# Wigner matrices as finite Fourier sums: two and three levels

**Problem.** (a) Factorise the Wigner matrix $d^{(j)}(\beta)$ through its value at $\beta=\pi/2$. (b) Carry out the factorisation for two and three levels. (c) Find the electron paramagnetic resonance (EPR) lines of a model spin-1 defect in a semiconductor as functions of the field direction. (d) Evaluate them. (e) Compare their angular dependence with the general formula.

**Conventions.** Angular momenta are in units of $\hbar$, with Condon–Shortley phases. Rows and columns run over $m=j,\dots,-j$. Rotations are active:

$$\mathcal D^{(j)}_{m'm}(\alpha,\beta,\gamma)=e^{-im'\alpha}\,d^{(j)}_{m'm}(\beta)\,e^{-im\gamma},\qquad d^{(j)}(\beta)=e^{-i\beta J_y}.$$

Since $-iJ_y$ is real and antisymmetric, $d^{(j)}$ is real and orthogonal. Write $\Delta=d^{(j)}(\pi/2)$, so that $\Delta^{-1}=\Delta^{T}$.

## (a) The general factorisation

The commutation relations give

$$e^{-i\beta J_y}J_z e^{i\beta J_y}=J_z\cos\beta+J_x\sin\beta,\qquad e^{i\varphi J_z}J_xe^{-i\varphi J_z}=J_x\cos\varphi-J_y\sin\varphi. \tag{1}$$

At $\beta=-\pi/2$ the first relation reads $\Delta^TJ_z\Delta=-J_x$. At $\varphi=\pi/2$ the second turns $-J_x$ into $J_y$. Hence

$$J_y=UJ_zU^\dagger,\qquad U=e^{i\pi J_z/2}\Delta^T,$$

and $d^{(j)}(\beta)=Ue^{-i\beta J_z}U^\dagger$. In components,

$$\boxed{d^{(j)}_{m'm}(\beta)=i^{\,m'-m}\sum_{k=-j}^{j}\Delta_{km'}\Delta_{km}\,e^{-ik\beta}} \tag{2}$$

The exponent $m'-m$ is an integer for both integer and half-integer $j$. The coefficient matrices

$$(C_k)_{m'm}=i^{\,m'-m}\Delta_{km'}\Delta_{km}$$

equal $U|k\rangle\langle k|U^\dagger$, so $C_k$ projects on the eigenvector of $J_y$ with eigenvalue $k$. Restoring the other two Euler angles gives

$$\mathcal D^{(j)}_{m'm}=\sum_{k=-j}^{j}(C_k)_{m'm}\,e^{-i(m'\alpha+k\beta+m\gamma)}. \tag{3}$$

This is a finite Fourier sum in three angles with constant coefficients. Each element has one frequency in $\alpha$, one in $\gamma$ and at most $2j+1$ in $\beta$.

## (b) Two and three levels

**Two levels.** With $J_y=\sigma_y/2$ and $\sigma_y^2=1$, the exponential series gives $\Delta=(1-i\sigma_y)/\sqrt2$. Its two rows supply the two coefficients:

$$\Delta=\frac1{\sqrt2}\begin{pmatrix}1&-1\\1&1\end{pmatrix},\qquad C_{\pm1/2}=\frac12\begin{pmatrix}1&\mp i\\ \pm i&1\end{pmatrix}.$$

Equation (2) becomes

$$d^{(1/2)}=C_{1/2}\,e^{-i\beta/2}+C_{-1/2}\,e^{i\beta/2}=\begin{pmatrix}\cos\frac\beta2&-\sin\frac\beta2\\ \sin\frac\beta2&\cos\frac\beta2\end{pmatrix},$$

which is $e^{-i\beta\sigma_y/2}$. The half-integer frequencies produce the sign change under $\beta\to\beta+2\pi$.

**Three levels.** For $j=1$, $J_y^3=J_y$, and the exponential series sums to

$$e^{-i\beta J_y}=1-iJ_y\sin\beta+J_y^2(\cos\beta-1). \tag{4}$$

At $\beta=\pi/2$ this gives

$$\Delta=\frac12\begin{pmatrix}1&-\sqrt2&1\\ \sqrt2&0&-\sqrt2\\ 1&\sqrt2&1\end{pmatrix}.$$

Multiplying each row by itself and attaching the phases $i^{\,m'-m}$ yields

$$C_0=\frac12\begin{pmatrix}1&0&1\\0&0&0\\1&0&1\end{pmatrix},\qquad C_{\pm1}=\frac14\begin{pmatrix}1&\mp i\sqrt2&-1\\ \pm i\sqrt2&2&\mp i\sqrt2\\ -1&\pm i\sqrt2&1\end{pmatrix}.$$

With $c=\cos\beta$ and $s=\sin\beta$, the three terms of (2) add to

$$d^{(1)}(\beta)=\begin{pmatrix}\frac{1+c}2&-\frac s{\sqrt2}&\frac{1-c}2\\ \frac s{\sqrt2}&c&-\frac s{\sqrt2}\\ \frac{1-c}2&\frac s{\sqrt2}&\frac{1+c}2\end{pmatrix}. \tag{5}$$

This agrees with (4), because $C_0=1-J_y^2$ and $C_{\pm1}=(J_y^2\pm J_y)/2$.

## (c) The model defect

The model is a single spin with an assumed isotropic factor $g=2$ and an assumed axial zero-field splitting $D=1$ GHz. For spin 1/2, $S_z^2=1/4$ is a constant and the axial term splits nothing. Spin 1 is therefore the smallest spin for which this model has an angular dependence.

Let $z$ be the defect axis, and let the field $B$ lie in the $xz$ plane at an angle $\beta$ to it. With energies divided by Planck's constant $h$,

$$H=\nu_0(S_z\cos\beta+S_x\sin\beta)+DQ,\qquad Q=S_z^2-\tfrac23,\qquad \nu_0=\frac{g\mu_BB}{h}.$$

We take $0<D<\nu_0$. By (1), the matrix $d=d^{(1)}(\beta)$ transforms $H$ to the frame of the field:

$$d^THd=\nu_0S_z+DM,\qquad M=d^TQd.$$

Since $Q=\tfrac13-|0\rangle\langle0|$, we have $M_{m'm}=\tfrac13\delta_{m'm}-d_{0m'}d_{0m}$. The middle row of (5) then gives

$$M=\begin{pmatrix}\frac P3&-\frac{\sin2\beta}{2\sqrt2}&\frac{1-\cos2\beta}4\\ -\frac{\sin2\beta}{2\sqrt2}&-\frac{2P}3&\frac{\sin2\beta}{2\sqrt2}\\ \frac{1-\cos2\beta}4&\frac{\sin2\beta}{2\sqrt2}&\frac P3\end{pmatrix},\qquad P=\frac14+\frac34\cos2\beta. \tag{6}$$

**Closed form.** The trace of $H$ vanishes, so its eigenvalues obey $\varepsilon^3-p\varepsilon-q=0$ with

$$p=\tfrac12\operatorname{tr}H^2=\nu_0^2+\frac{D^2}3,\qquad q=\det H=\frac23D\nu_0^2P-\frac2{27}D^3.$$

The field direction thus enters the spectrum through the single function $P$. Substituting $\varepsilon=2\sqrt{p/3}\cos\theta$ reduces the cubic to $\cos3\theta=(q/2)(3/p)^{3/2}$. The levels, labelled $m=1,0,-1$ from the top, are

$$\varepsilon_m=2\sqrt{\frac p3}\,\cos\!\left[\frac13\arccos\!\left(\frac q2\Big(\frac3p\Big)^{3/2}\right)-\frac{2\pi(1-m)}3\right]. \tag{7}$$

The two EPR lines between neighbouring levels are $\nu_+=\varepsilon_1-\varepsilon_0$ and $\nu_-=\varepsilon_0-\varepsilon_{-1}$.

**Expansion in $D/\nu_0$.** In first order $\varepsilon_m=m\nu_0+DM_{mm}$. In second order the two contributions to $\varepsilon_0$ cancel, and $\varepsilon_{\pm1}$ shift by $\pm\delta$, where

$$\delta=\frac{D^2}{\nu_0}\left(M_{1,0}^2+\tfrac12M_{1,-1}^2\right)=\frac{D^2}{64\nu_0}\,(7-4\cos2\beta-3\cos4\beta). \tag{8}$$

Therefore

$$\nu_\pm=\nu_0\pm DP+\delta+O(D^3/\nu_0^2). \tag{9}$$

## (d) Numbers for the model

At $B=0.35$ T, $\nu_0=9.7974$ GHz and $D/\nu_0=0.102$. The function $P$ vanishes at $\beta_0=\arccos(1/\sqrt3)$, which is 54.74°. Line frequencies in the table are in GHz.

| $\beta$ | $P$ | $\nu_0+DP$ | $\nu_+$ from (7) | $\nu_0-DP$ | $\nu_-$ from (7) | $\delta$ (MHz) |
|---|---|---|---|---|---|---|
| $0$ | $1$ | 10.7974 | 10.7974 | 8.7974 | 8.7974 | 0 |
| $\pi/6$ | $5/8$ | 10.4224 | 10.4306 | 9.1724 | 9.1850 | 10.4 |
| $\beta_0$ | $0$ | 9.7974 | 9.8132 | 9.7974 | 9.8155 | 17.0 |
| $\pi/2$ | $-1/2$ | 9.2974 | 9.3101 | 10.2974 | 10.3101 | 12.8 |

At $\beta=0$ the matrix $M$ is diagonal, so the first-order lines equal those from (7).

At $\beta_0$ the lines coincide through second order. The vanishing trace gives $\nu_--\nu_+=3\varepsilon_0$, and to leading order $\varepsilon_0=-q/p$. The remaining separation is then $2D^3/(9\nu_0^2)=2.315$ MHz, against 2.307 MHz from (7).

The exact shifts of the two lines from their first-order positions $\nu_0\pm DP$ are compared in the figure with the second-order shift $\delta$ of (8), as functions of $\beta$ at $B=0.35$ T and $D=1$ GHz. Both follow $\delta$, which rises from zero along the defect axis to a maximum of 17.0 MHz at $\beta_0$ and falls to 12.8 MHz at $\beta=\pi/2$. At intermediate angles the third-order terms put the shift of $\nu_-$ above $\delta$ and that of $\nu_+$ below it.

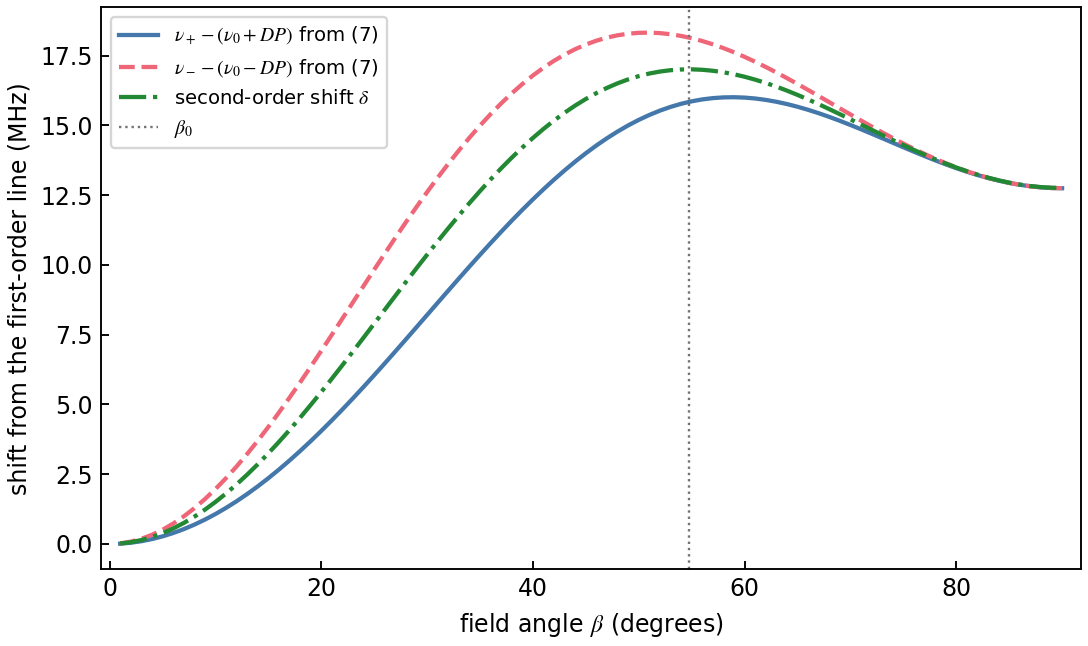

## (e) Comparison with the general statement

The operator $Q$ is the zero component of a spherical tensor of rank 2. A rotation mixes it with the other four components, and these have no diagonal elements because they change $m$. Consequently

$$M_{mm}=Q_{mm}\,d^{(2)}_{00}(-\beta).$$

Equation (2) gives this factor from one column of the $j=2$ matrix $\Delta$. In terms of spherical harmonics, for $k=2,\dots,-2$,

$$\Delta_{k0}=\sqrt{\frac{4\pi}5}\,Y_{2k}\!\left(\frac\pi2,0\right)=\left(\sqrt{\tfrac38},\;0,\;-\tfrac12,\;0,\;\sqrt{\tfrac38}\right).$$

Hence

$$d^{(2)}_{00}(\beta)=\sum_k(\Delta_{k0})^2e^{-ik\beta}=\frac14+\frac38\left(e^{2i\beta}+e^{-2i\beta}\right).$$

This function is even in $\beta$ and equals the $P$ of (6), which was obtained from the three-level matrices. The Fourier coefficients of the first-order splitting $2DP$ are thus $2D$ times the squared entries of one column of a $\pi/2$ matrix. In the model the splitting has a constant part of 0.50 GHz and a $\cos2\beta$ amplitude of 1.50 GHz.

The bound $|k|\le2$ for rank 2 holds for every entry of $M$ in (6), and so for the first-order lines, which are linear in $M$. The eigenvalues (7) are nonlinear in $M$ and exceed that bound: by (8), both lines contain in second order a $\cos4\beta$ term of magnitude $3D^2/(64\nu_0)=4.78$ MHz.